\section*{Optical mass from two coupled plane waves}

In a nearly free electron metal, each Fourier component $V_G$ of the lattice potential with $G<2k_{F0}$ moves optical weight from the Drude peak to interband absorption. To leading order, the amount is linear in $|V_G|$. Two plane waves suffice to derive this in closed form.

\subsection*{Conventions}

The temperature is zero, the potential is local and static, and spin gives a factor 2. The optical mass along a direction $x$ is defined by the intraband response,
\begin{equation}
\frac{n}{m_{\rm opt}}=\frac{1}{4\pi^3\hbar^2}\sum_{\rm bands}\int d^3k\,\left(\frac{\partial E}{\partial k_x}\right)^2\delta(E-E_F).
\label{def}
\end{equation}
The subscript 0 marks free electrons of the same density: $E_{F0}=\hbar^2k_{F0}^2/2m$. Without it, $E_F$ is the Fermi energy of the coupled system, counted from the bottom of the uncoupled parabola, and $k_F=\sqrt{2mE_F}/\hbar$.

\subsection*{The model}

Couple the waves $\mathbf k$ and $\mathbf k-\mathbf G$ by $V$. Measure wave vectors in $k_F$ and energies in $E_F$. Let $q$ be the component of $\mathbf k-\mathbf G/2$ along $\mathbf G$, $p$ the transverse component, $g=G/2k_F$ and $u=|V|/E_F$. A choice of phase makes the coupling positive:
\begin{equation}
H=p^2+\begin{pmatrix}(q+g)^2&u\\u&(q-g)^2\end{pmatrix},\qquad
e_\pm=p^2+q^2+g^2\pm S,\quad S=\sqrt{4g^2q^2+u^2}.
\label{H}
\end{equation}
Let $q$ run over the whole real axis. At $u=0$ the model then contains two complete Fermi spheres, centred at $q=\pm g$. For $g<1$ they overlap in one lens, and the coupling opens a gap $2|V|$ on its mid-plane $q=0$. We take $g<1$ and $u<1-g^2$, so that both bands are occupied at $q=0$.

At fixed $q$, band $\pm$ fills a disc of area $\pi A_\pm$, with $A_\pm=1-g^2-q^2\mp S$. The discs shrink to zero at $|q|=q_1$ (upper band) and $|q|=q_2$ (lower band). With $R=\sqrt{4g^2+u^2}$,
\begin{equation}
q_{1}^2=1+g^2-R,\quad q_{2}^2=1+g^2+R,\quad S_1=R-2g^2,\quad S_2=R+2g^2,
\end{equation}
where $S_i=S(q_i)$.

\subsection*{Density and Drude weight}

The density is $n=k_F^3N/4\pi^2$ with
\begin{equation}
N=\int_{-q_1}^{q_1}A_+\,dq+\int_{-q_2}^{q_2}A_-\,dq .
\end{equation}
Integration gives
\begin{equation}
N=2(1-g^2)(q_1+q_2)-\tfrac23(q_1^3+q_2^3)+q_2S_2-q_1S_1+\frac{u^2}{2g}\Lambda,
\quad \Lambda=\ln\frac{2gq_2+S_2}{2gq_1+S_1}.
\end{equation}
At $u=0$ this is $N=8/3$, twice the value $4/3$ of one sphere.

For the direction along $\mathbf G$, the transverse integral over the delta function in (\ref{def}) is a constant, which leaves
\begin{equation}
\frac{m}{m_{\rm opt}}=\frac{1}{2N}\left[\int_{-q_1}^{q_1}(\partial_qe_+)^2dq+\int_{-q_2}^{q_2}(\partial_qe_-)^2dq\right].
\end{equation}
Since $\partial_qe_\pm=-\partial_qA_\pm$ and $A_\pm$ vanishes at the end points, integrate by parts and use $\partial_q^2e_\pm=2\pm S''$ with $S''=4g^2u^2/S^3$:
\begin{equation}
\frac{m}{m_{\rm opt}}=1-\frac IN,\qquad
I=\frac12\left[\int_{-q_2}^{q_2}A_-S''\,dq-\int_{-q_1}^{q_1}A_+S''\,dq\right].
\label{sum}
\end{equation}
Elementary integrals and $S_1S_2=4g^2(1-g^2)+u^2$ give
\begin{equation}
I=2gu\left[\arctan\frac{2gq_1}{u}+\arctan\frac{2gq_2}{u}\right]+S_1q_2-S_2q_1-\frac{u^2}{2g}\Lambda .
\label{I}
\end{equation}
Across $\mathbf G$ the energy is purely $p^2$, so the transverse optical mass is $m$.

\subsection*{Where the lost weight goes}

At fixed $q$ the two bands are parallel in $p$, with separation $2S$. The operator $\partial_qH$ connects them with squared matrix element $4g^2u^2/S^2$. In the Kubo formula a vertical transition with velocity matrix element $v_{+-}$ and energy $\Delta E$ adds $2|v_{+-}|^2/\Delta E=S''/2m$ to the inverse-mass weight. Summing over occupied lower states and removing transitions blocked by occupied upper states reproduces $I$. Hence
\begin{equation}
\int_0^\infty{\rm Re}\,\sigma_{\rm inter}\,d\omega=\frac{\pi ne^2}{2m}\,\frac IN
=\frac{\pi ne^2}{2}\left(\frac1m-\frac1{m_{\rm opt}}\right).
\end{equation}
The lost Drude weight is the parallel-band interband weight, with onset at $\hbar\omega=2|V|$.

\subsection*{The linear term}

Use $\arctan x=\pi/2-\arctan(1/x)$ for $x>0$ in (\ref{I}). The two constants $\pi/2$ give $2\pi gu$; everything else is even in $u$. Expanding,
\begin{equation}
I=2\pi gu-u^2\left[\frac1{1-g^2}+\frac1{2g}\ln\frac{1+g}{1-g}\right]+O(u^4).
\label{series}
\end{equation}
Equal density requires $k_{F0}^3=(3N/8)k_F^3$. Therefore
\begin{equation}
\frac{2\pi gu}{N}=\frac{3\pi}{4}\,\frac{G}{2k_{F0}}\,\frac{|V|}{E_{F0}},
\end{equation}
and the linear law for the model reads
\begin{equation}
\left(\frac{m}{m_{\rm opt}}\right)_{\rm lin}=1-\frac{3\pi}{4}\,\frac{G}{2k_{F0}}\,\frac{|V|}{E_{F0}} .
\label{lin}
\end{equation}

For an assumed $g=0.8$ and three assumed couplings, the closed form and the linear law compare as follows. The last column is $I/2\pi gu$, the ratio of the two losses.

\begin{center}
\begin{tabular}{cccc}
$u$ & $m/m_{\rm opt}$, closed form & $m/m_{\rm opt}$, linear & loss ratio\\ \hline
0.08 & 0.85963 & 0.84970 & 0.9340\\
0.02 & 0.96293 & 0.96231 & 0.9835\\
0.005 & 0.99061 & 0.99058 & 0.9959
\end{tabular}
\end{center}

In all three rows the linear law overstates the loss, as the negative quadratic term in (\ref{series}) requires. The ratio rises towards 1 as $u$ falls.

How does the linear law depart from the closed form as the coupling grows? The figure shows both results for $m/m_{\rm opt}$ along $\mathbf G$ against $u$, at fixed $g=0.8$. The curves merge at small $u$; towards larger $u$ the linear law falls increasingly below the closed form.

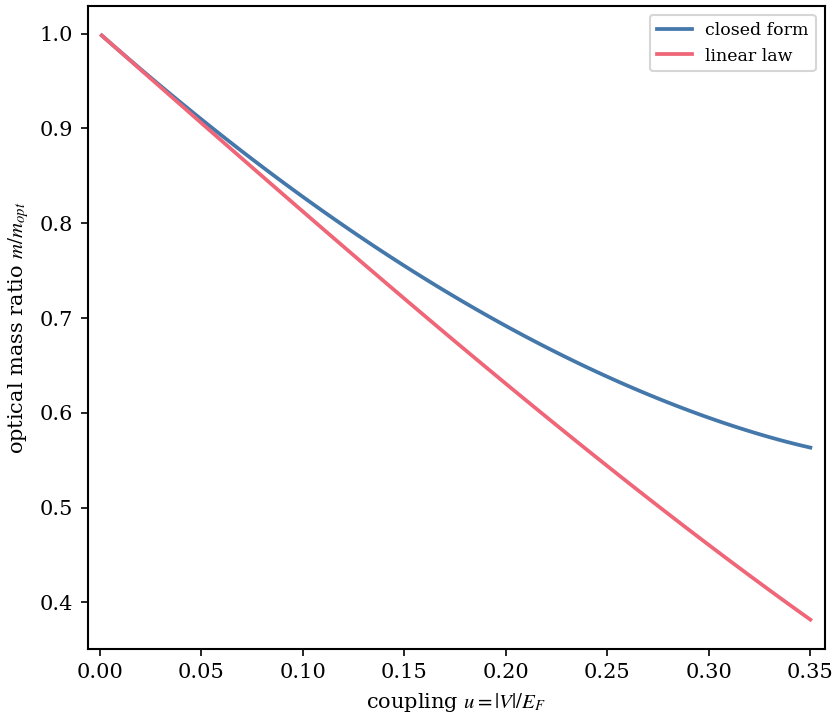

\subsection*{From one lens to a cubic crystal}

In the repeated-zone scheme, a Fermi sphere overlaps one neighbour for each $\mathbf G$ with $G<2k_{F0}$. Two spheres share each lens, so a sphere owns half a lens per $\mathbf G$. The model has the same ratio: one lens for two spheres. Each $\mathbf G$ thus contributes the loss in (\ref{lin}), multiplied by $(\hat{\mathbf G}\cdot\hat{\mathbf x})^2$ for a field along $x$. We add the contributions to first order, treating each plane with its own two waves. Cubic symmetry averages the squared cosine over a star of $\mathbf G$ to $1/3$:
\begin{equation}
\boxed{\frac{m}{m_{\rm opt}}=1-\frac{\pi}{4}\sum_{G<2k_{F0}}\frac{G}{2k_{F0}}\,\frac{|V_G|}{E_{F0}}}
\label{cubic}
\end{equation}
Here $\mathbf G$ and $-\mathbf G$ are both counted. For $G>2k_{F0}$ the spheres do not meet, $S$ stays finite on the occupied states as $V\to0$, and the loss starts at order $V^2$.

\subsection*{Numbers for an aluminium-like model}

Take an fcc crystal with one atom per lattice point and an assumed 3 conduction electrons per atom. With cubic cell edge $a$, $k_{F0}a=(12\pi^2z)^{1/3}$, where $z$ is that electron number, so $G/2k_{F0}$ does not depend on $a$. We assume $E_{F0}=12$ eV, $|V_{111}|=0.2$ eV and $|V_{200}|=0.8$ eV.

\begin{center}
\begin{tabular}{cccc}
star & vectors & $G/2k_{F0}$ & lost fraction\\ \hline
$\{111\}$ & 8 & 0.768 & 0.0805\\
$\{200\}$ & 6 & 0.887 & 0.279\\
$\{220\}$ & 12 & 1.25 & none at first order
\end{tabular}
\end{center}

Equation (\ref{cubic}) gives $m/m_{\rm opt}=0.641$ for this model. The missing fraction 0.359 appears as parallel-band absorption, with onsets at $2|V_{111}|=0.400$ eV and $2|V_{200}|=1.60$ eV. These are results of the assumed parameters, to first order in the gaps.